# Slater's molecular virial theorem

The molecular virial theorem splits a Born–Oppenheimer energy into its kinetic and potential parts, using the energy surface and its slope. We derive it twice: by stretching a wave function and applying the variational principle, and by balancing the kinetic energy against the electrostatic forces.

## Conventions and statement

We use atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so energies are in hartree and lengths in bohr unless another unit is given. There are $N$ nonrelativistic electrons and no external field. The nuclei are clamped point charges $Z_A$ at positions $\mathbf R_A$. The symbol $x=(\mathbf r_1,\dots,\mathbf r_N)$ collects the $3N$ electron coordinates, and $X$ collects the nuclear positions. A plain $\nabla$ is the gradient with respect to $x$, and $\nabla_A$ is the gradient with respect to $\mathbf R_A$. Integrals over $x$ include the sum over spins.

The Hamiltonian is $\hat H(X)=\hat T+\hat V$, with

$$
\hat T=-\tfrac12\nabla^2,\qquad
\hat V(x;X)=-\sum_{i,A}\frac{Z_A}{|\mathbf r_i-\mathbf R_A|}+\sum_{i<j}\frac1{|\mathbf r_i-\mathbf r_j|}+\sum_{A<B}\frac{Z_AZ_B}{R_{AB}},
\tag{1}
$$

where $R_{AB}=|\mathbf R_A-\mathbf R_B|$. For a normalised bound state $\Psi$ we write $T=\langle\hat T\rangle$, $V=\langle\hat V\rangle$ and $E(X)=T+V$. Thus $T$ is the kinetic energy of the electrons, while $V$ and $E$ include the repulsion between the nuclei.

Multiplying every nuclear position by a factor $s$ enlarges the molecule without changing its shape. The rate at which the energy changes under this dilation is

$$
\mathcal DE\equiv\left.\frac{d}{ds}E(sX)\right|_{s=1}=\sum_A\mathbf R_A\cdot\nabla_AE .
\tag{2}
$$

A rigid translation leaves $E$ unchanged, so $\sum_A\nabla_AE=0$ and $\mathcal DE$ does not depend on the choice of origin.

**Theorem.** For a bound state whose energy is differentiable at $X$, under the premises stated in either derivation,

$$
2T+V=-\mathcal DE .
\tag{3}
$$

Combining this with $T+V=E$ gives the two parts separately:

$$
T=-E-\mathcal DE,\qquad V=2E+\mathcal DE .
\tag{4}
$$

Every internuclear distance is proportional to $s$. If $E$ is written as a differentiable function of these distances, the chain rule gives

$$
\mathcal DE=\sum_{A<B}R_{AB}\frac{\partial E}{\partial R_{AB}} .
\tag{5}
$$

For a diatomic molecule the sum has one term, and $T=-E-R\,dE/dR$, $V=2E+R\,dE/dR$. If bond lengths and angles serve as coordinates, the angles drop out of $\mathcal DE$, because a dilation leaves them fixed.

## Derivation A: scaling and the variational principle

The plan is to build, from the state at one geometry, a trial function for every dilated geometry, and to compare its energy with the energy surface.

### A1. The variational problem

For each geometry let $\mathcal F(X)$ be a family of normalised, antisymmetric functions of finite kinetic energy. Let $E(X)$ be the minimum of $\langle\hat H(X)\rangle$ over this family, attained at $\Psi$. If the family contains all such functions, the Rayleigh–Ritz principle makes $\Psi$ the ground state.

Fix $X$ and define the stretched function

$$
\Psi_s(x)=s^{-3N/2}\,\Psi(x/s),\qquad s>0 .
$$

We require the families to be *closed under scaling*: if $\Psi$ belongs to $\mathcal F(X)$, then $\Psi_s$ belongs to $\mathcal F(sX)$. Stretching preserves antisymmetry. It also preserves the norm, since the substitution $x=sx'$ gives $dx=s^{3N}dx'$, which cancels the square of the prefactor. The family of all admissible functions therefore meets the requirement.

### A2. The energy of the stretched function

Under the same substitution each derivative brings a factor $1/s$, so

$$
\langle\Psi_s|\hat T|\Psi_s\rangle=\frac12\int|\nabla\Psi_s|^2dx=\frac1{2s^2}\int|\nabla'\Psi(x')|^2dx'=\frac{T}{s^2}.
$$

Each term of $\hat V$ in (1) is an inverse distance. When electrons and nuclei are scaled together, $\hat V(sx';sX)=\hat V(x';X)/s$, and hence

$$
\langle\Psi_s|\hat V(sX)|\Psi_s\rangle=\int|\Psi(x')|^2\,\hat V(sx';sX)\,dx'=\frac Vs .
$$

The energy of the stretched function in the stretched molecule is then

$$
W(s)=\frac T{s^2}+\frac Vs ,
\tag{6}
$$

where $T$ and $V$ are the values at the original geometry and do not depend on $s$.

### A3. The two curves touch

Since $\Psi_s$ belongs to $\mathcal F(sX)$, its energy cannot lie below the minimum over that family. At $s=1$ it is the minimising function itself. The difference

$$
g(s)=W(s)-E(sX)
$$

therefore satisfies $g(s)\ge0$ and $g(1)=0$. A differentiable function has zero slope at an interior minimum, so (6) and (2) give

$$
0=g'(1)=-2T-V-\mathcal DE .
$$

This is (3). In geometric terms, the curve $W(s)$ lies on or above the energy surface and is tangent to it at $s=1$.

### A4. Excited states

For an excited eigenstate the inequality is replaced by a second-order estimate. Let $\Phi_s$ be the normalised eigenfunction at geometry $sX$ with eigenvalue $E(sX)$, chosen so that $\Phi_1=\Psi$. Put $\delta_s=\Psi_s-\Phi_s$. The operator $\hat H(sX)-E(sX)$ annihilates $\Phi_s$, so

$$
g(s)=\langle\Psi_s|\hat H(sX)-E(sX)|\Psi_s\rangle=\langle\delta_s|\hat H(sX)-E(sX)|\delta_s\rangle .
$$

Suppose the norms $\|\delta_s\|$ and $\|\nabla\delta_s\|$ are both of order $s-1$. The kinetic term and the constant terms are then of order $(s-1)^2$. So is each Coulomb term that involves an electron, because the Cauchy–Schwarz and Hardy inequalities give $\langle\delta_s|r^{-1}|\delta_s\rangle\le2\|\delta_s\|\,\|\nabla\delta_s\|$, with $r$ the distance between the two particles. Hence $g'(1)=0$, and (3) follows again.

## Derivation B: the Schrödinger equation and the forces on the nuclei

This route uses no trial function. It starts from the eigenvalue equation at one geometry,

$$
-\tfrac12\nabla^2\Psi+(\hat V-E)\Psi=0 .
$$

We take $\Psi$ and $\nabla\Psi$ to be bounded and to decay exponentially at large $|x|$, and the second derivatives of $\Psi$ to be square-integrable.

### B1. The virial of the forces on the electrons

Multiply the equation by $x\cdot\nabla\Psi^*$, integrate over $x$ and take the real part. We will integrate by parts, using $\nabla\cdot x=3N$.

The surface terms at infinity vanish by the exponential decay. To treat a Coulomb singularity, exclude the region where the two particles are closer than $\epsilon$. Its surface measure is proportional to $\epsilon^2$ and the surface integrands grow no faster than $1/\epsilon$, so these terms vanish as $\epsilon\to0$.

For the kinetic term, one integration by parts gives

$$
\operatorname{Re}\int(x\cdot\nabla\Psi^*)\left(-\tfrac12\nabla^2\Psi\right)dx
=\tfrac12\operatorname{Re}\int\nabla(x\cdot\nabla\Psi^*)\cdot\nabla\Psi\,dx .
$$

Now $\nabla(x\cdot\nabla\Psi^*)=\nabla\Psi^*+(x\cdot\nabla)\nabla\Psi^*$. Inserting this and integrating by parts once more, the kinetic term becomes

$$
\tfrac12\int|\nabla\Psi|^2dx+\tfrac14\int x\cdot\nabla|\nabla\Psi|^2dx=\left(1-\frac{3N}2\right)T .
$$

For the potential term we use $\operatorname{Re}(\Psi\,x\cdot\nabla\Psi^*)=\tfrac12x\cdot\nabla|\Psi|^2$ and obtain

$$
\tfrac12\int(\hat V-E)\,x\cdot\nabla|\Psi|^2dx=-\frac{3N}2(V-E)-\tfrac12\langle x\cdot\nabla\hat V\rangle .
$$

The two terms add to zero. Their parts proportional to $3N/2$ cancel because $T+V-E=0$, which leaves

$$
2T=\langle x\cdot\nabla\hat V\rangle=\sum_i\langle\mathbf r_i\cdot\nabla_{\mathbf r_i}\hat V\rangle .
\tag{7}
$$

### B2. Passing from the electrons to the nuclei

For any two particles at $\mathbf a$ and $\mathbf b$, direct differentiation gives

$$
(\mathbf a\cdot\nabla_{\mathbf a}+\mathbf b\cdot\nabla_{\mathbf b})\frac1{|\mathbf a-\mathbf b|}
=-\frac{(\mathbf a-\mathbf b)\cdot(\mathbf a-\mathbf b)}{|\mathbf a-\mathbf b|^3}=-\frac1{|\mathbf a-\mathbf b|}.
$$

Summing over all the pairs in (1), with their charges, yields

$$
x\cdot\nabla\hat V+\sum_A\mathbf R_A\cdot\nabla_A\hat V=-\hat V .
$$

Take the expectation value and use (7) for the first term:

$$
2T+V=\sum_A\mathbf R_A\cdot\mathbf F_A,\qquad \mathbf F_A\equiv-\langle\nabla_A\hat V\rangle .
\tag{8}
$$

In terms of the electron number density $\rho(\mathbf r)$, normalised to $N$,

$$
\mathbf F_A=Z_A\int\rho(\mathbf r)\frac{\mathbf r-\mathbf R_A}{|\mathbf r-\mathbf R_A|^3}\,d^3r+Z_A\sum_{B\ne A}Z_B\frac{\mathbf R_A-\mathbf R_B}{R_{AB}^3}.
\tag{9}
$$

This is the electrostatic force on nucleus $A$ from the electron cloud and the other nuclei. Equation (8) says that $2T+V$ equals the virial of these forces.

### B3. The forces are the slopes of the surface

Let the state be differentiable with respect to the nuclear positions. Normalisation implies $\operatorname{Re}\langle\nabla_A\Psi|\Psi\rangle=0$, and $\hat T$ does not contain $\mathbf R_A$. Differentiating $E=\langle\Psi|\hat H|\Psi\rangle$ therefore gives

$$
\nabla_AE=\langle\nabla_A\hat V\rangle+2\operatorname{Re}\langle\nabla_A\Psi|\hat H-E|\Psi\rangle .
\tag{10}
$$

The last term vanishes for an eigenfunction, which is the Hellmann–Feynman theorem, $\mathbf F_A=-\nabla_AE$. Substituting in (8) and using (2),

$$
2T+V=-\sum_A\mathbf R_A\cdot\nabla_AE=-\mathcal DE ,
$$

which is (3).

## Binding along a symmetric stretch

### Reduction to one coordinate

Take a model of silane, SiH₄, with the protons at the corners of a regular tetrahedron and the silicon nucleus at its centre. In the symmetric stretch the four Si–H distances equal $R$ and the six H–H distances equal $\sqrt{8/3}\,R$. All ten distances are proportional to $R$, so this motion is a dilation. If $E(R)$ is the energy of the whole molecule along the path, the ten terms of (5) combine into

$$
\mathcal DE=R\,\frac{dE}{dR}.
$$

No factor of four appears, because $dE/dR$ already describes the stretching of all four bonds together. The same reasoning holds for tetrahedral CH₄, and for H₂O stretched symmetrically at a fixed angle.

### Energies relative to the atoms

For a free atom, put the nucleus at the origin. The right side of (8) is then zero, so each atomic eigenstate has $T=-E$ and $V=2E$. Summing over the separated atoms gives $T_\infty=-E_\infty$ and $V_\infty=2E_\infty$. With $\Delta E=E-E_\infty$, and likewise for $T$ and $V$, subtraction from (4) gives

$$
\Delta T=-\Delta E-R\frac{d\,\Delta E}{dR},\qquad
\Delta V=2\Delta E+R\frac{d\,\Delta E}{dR}.
\tag{11}
$$

At the equilibrium distance $R_e$ the slope vanishes. Define $D_e=-\Delta E(R_e)$, which is positive for a bound molecule. It is the energy needed to break all four bonds, measured from the bottom of the well without zero-point energy. Then

$$
\boxed{\;\Delta T(R_e)=+D_e,\qquad\Delta V(R_e)=-2D_e\;}
\tag{12}
$$

At equilibrium the electrons have more kinetic energy than in the separated atoms, and the potential energy has fallen by twice that gain.

The sign of $\Delta T$ cannot stay positive along the whole path. The first of equations (11) can be written $\Delta T=-d(R\,\Delta E)/dR$. If $R\,\Delta E\to0$ at large $R$, integration gives

$$
\int_{R_e}^{\infty}\Delta T\,dR=-R_eD_e .
\tag{13}
$$

The integral is negative, so over some range of stretched geometries the kinetic energy lies below that of the atoms.

### A Morse model

We assume a Morse curve for the stretch,

$$
\Delta E=-D_e\,y(2-y),\qquad y=e^{-a(R-R_e)},
$$

with the assumed parameters $D_e$ = 14 eV, $R_e$ = 1.5 Å and $a$ = 1.5 Å⁻¹. The numbers that follow belong to this model. Its slope is $2aD_e\,y(1-y)$, so (11) becomes

$$
\Delta T=D_e\,y\,[2-y-2aR(1-y)],\qquad
\Delta V=-2D_e\,y\,[2-y-aR(1-y)].
$$

| $R$ (Å) | $\Delta E$ (eV) | $\Delta T$ (eV) | $\Delta V$ (eV) |
|---|---|---|---|
| 1.30 | -12.29 | 38.07 | -50.36 |
| 1.50 | -14.00 | 14.00 | -28.00 |
| 1.80 | -12.16 | -5.31 | -6.86 |
| 2.50 | -5.55 | -12.65 | 7.10 |
| 4.00 | -0.65 | -3.21 | 2.56 |

For $R>R_e$, $\Delta T$ vanishes where $1+1/(1-y)=2aR$, and $\Delta V$ vanishes where $1+1/(1-y)=aR$. The left side falls monotonically from infinity while the right sides rise without bound, so each equation has one root. The roots are $R_T$ = 1.69 Å and $R_V$ = 1.97 Å, respectively.

They divide the approach of the atoms into three stages. Beyond $R_V$ the kinetic energy is lowered and the potential energy raised. Between $R_V$ and $R_T$ both lie below their atomic values. From $R_T$ inward to $R_e$ the kinetic energy is raised, and the potential energy supplies the binding.

The Si–H distance $R$ is varied in the plot, which shows $\Delta E$ and its parts $\Delta T$ and $\Delta V$ for the Morse model with $D_e$ = 14 eV, $R_e$ = 1.5 Å and $a$ = 1.5 Å⁻¹. As the atoms approach, $\Delta E$ falls steadily to its minimum, while its two parts exchange roles: $\Delta V$ turns negative at $R_V$, and $\Delta T$ turns positive at $R_T$. At $R_e$ they reach $\Delta T=D_e$ and $\Delta V=-2D_e$, as (12) requires.

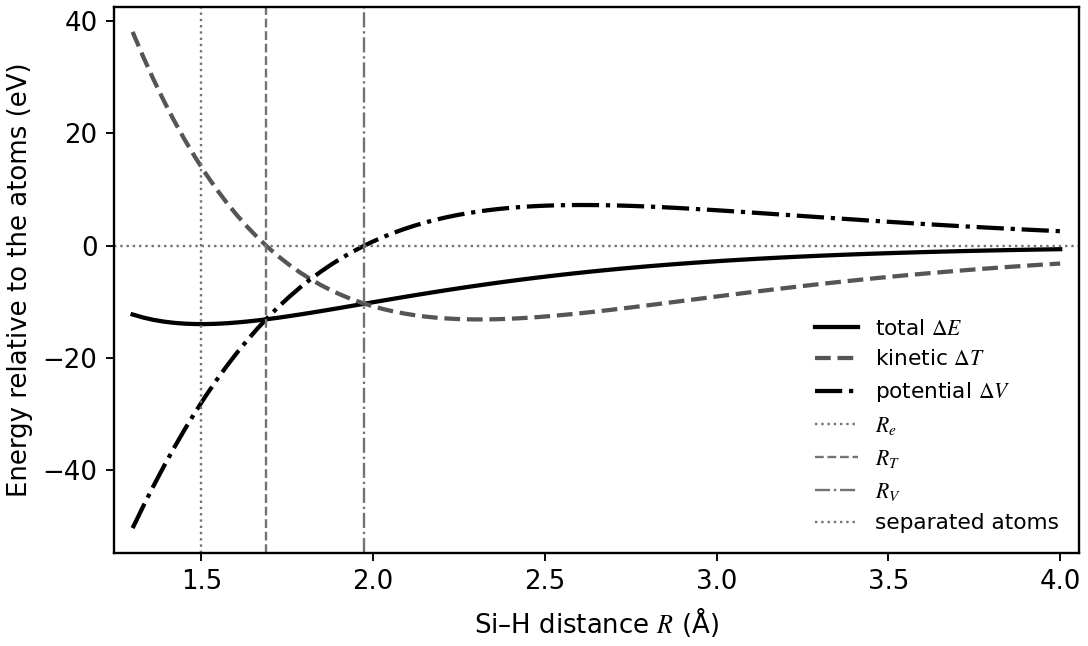

## What each route assumes

### Shared premises

Both routes use clamped nuclei, the kinetic operator $-\tfrac12\nabla^2$ and a potential made of inverse distances. The coefficient of $T$ in (3) comes from the two derivatives in $\hat T$. The coefficient of $V$ comes from the Coulomb potential being homogeneous of degree $-1$ in all the coordinates together.

If a potential $\hat U$, homogeneous of degree $n$ in the same coordinates, is added to $\hat H$, then (6) gains a term $s^n\langle\hat U\rangle$. The theorem becomes $2T+V-n\langle\hat U\rangle=-\mathcal DE$, with $\langle\hat U\rangle$ included in $E$.

Both routes also need the slope $\mathcal DE$ to exist. If the lowest surface has a kink, as at a crossing of two states, the inequality $g(s)\ge0$ still bounds $-(2T+V)$. It lies between the one-sided slopes of $E(sX)$ at $s=1$.

### Route A: a minimum in a family closed under scaling

Steps A1 to A3 do not use the Schrödinger equation, and they do not differentiate the wave function with respect to the nuclear positions. They hold for any variational method whose family is closed under scaling. A stretched Slater determinant is again a determinant, so the Hartree–Fock minimum over all determinants obeys (3) with its own $T$, $V$ and $E$. The extension A4 needs an eigenstate that varies smoothly with the geometry.

Freezing the orbital exponents breaks the closure. Consider a trial function $\zeta^{3N/2}\phi(\zeta x;\zeta X)$ with a common exponent $\zeta$ and energy $E(\zeta,X)$. Stretching it by $s$ produces the member with exponent $\zeta/s$ at geometry $sX$. By (6), $E(\zeta/s,sX)=T/s^2+V/s$, and differentiation at $s=1$ gives

$$
2T+V+\mathcal DE=\zeta\,\frac{\partial E}{\partial\zeta},
\tag{14}
$$

with $\mathcal DE$ taken at fixed $\zeta$. The error in the theorem is thus the derivative of the energy with respect to $\ln\zeta$, and it vanishes when the exponent is optimised.

### Route B: an eigenfunction

Route B needs no minimum, so it treats ground and excited states alike. It uses the eigenvalue equation twice, in (7) and in dropping the last term of (10), and it needs the stated decay and regularity of $\Psi$. Steps B1 and B2 involve a single geometry. Equation (8) therefore holds for each such eigenfunction, even at a degeneracy, and differentiability enters at B3.

In return for the stronger premise, this route identifies $2T+V$ with the virial of the electrostatic forces (9). Route A does not establish that identification, since a variational function need not make the last term of (10) vanish.

### A case that separates the premises

Take one electron and two protons a distance $R$ apart. Use the trial function $(\chi_A+\chi_B)/\sqrt{2(1+S)}$, where $\chi_A=(\zeta^3/\pi)^{1/2}e^{-\zeta r_A}$ and $r_A$ is the distance from proton $A$. With $w=\zeta R$, the integrals needed are

$$
S=\langle\chi_A|\chi_B\rangle=e^{-w}\left(1+w+\tfrac13w^2\right),
$$

$$
J=\frac1\zeta\langle\chi_A|r_B^{-1}|\chi_A\rangle=\frac1w-e^{-2w}\left(1+\frac1w\right),\qquad
\mathcal K=\frac1\zeta\langle\chi_A|r_A^{-1}|\chi_B\rangle=e^{-w}(1+w).
$$

Using $-\tfrac12\nabla^2\chi_A=(\zeta/r_A-\zeta^2/2)\chi_A$ and $\langle\chi_A|r_A^{-1}|\chi_A\rangle=\zeta$, we find

$$
T=\zeta^2\,\frac{1+2\mathcal K-S}{2(1+S)},\qquad V=\frac1R-\zeta\,\frac{1+J+2\mathcal K}{1+S}.
$$

The reference is a hydrogen atom and a bare proton, with $T_\infty=\tfrac12$ and $V_\infty=-1$. We minimise $E=T+V$ over $R$, first with the exponent frozen at the assumed value $\zeta$ = 1 and then with the exponent optimised as well. All entries are in atomic units.

| Exponent | $\zeta$ | $R_e$ | $\Delta E$ | $\Delta T$ | $\Delta V$ | $\zeta\,\partial E/\partial\zeta$ |
|---|---|---|---|---|---|---|
| Frozen | 1 | 2.493 | -0.0648 | -0.1173 | 0.0525 | -0.1821 |
| Optimised | 1.238 | 2.003 | -0.0865 | 0.0865 | -0.1730 | 0 |

The frozen function meets the premises of neither route. It binds, but its $\Delta T$ at the minimum is negative, opposite in sign to (12). Its value of $2T+V$ equals the last column, as (14) requires.

The optimised function meets the premises of route A, and it gives $\Delta T=-\Delta E$ and $\Delta V=2\Delta E$. Yet (9), evaluated with its density, gives an outward force of 0.086 hartree per bohr on each proton, at a geometry where $dE/dR=0$. It satisfies (3) and violates (8), so satisfying the virial theorem does not prove that a trial function is an eigenfunction.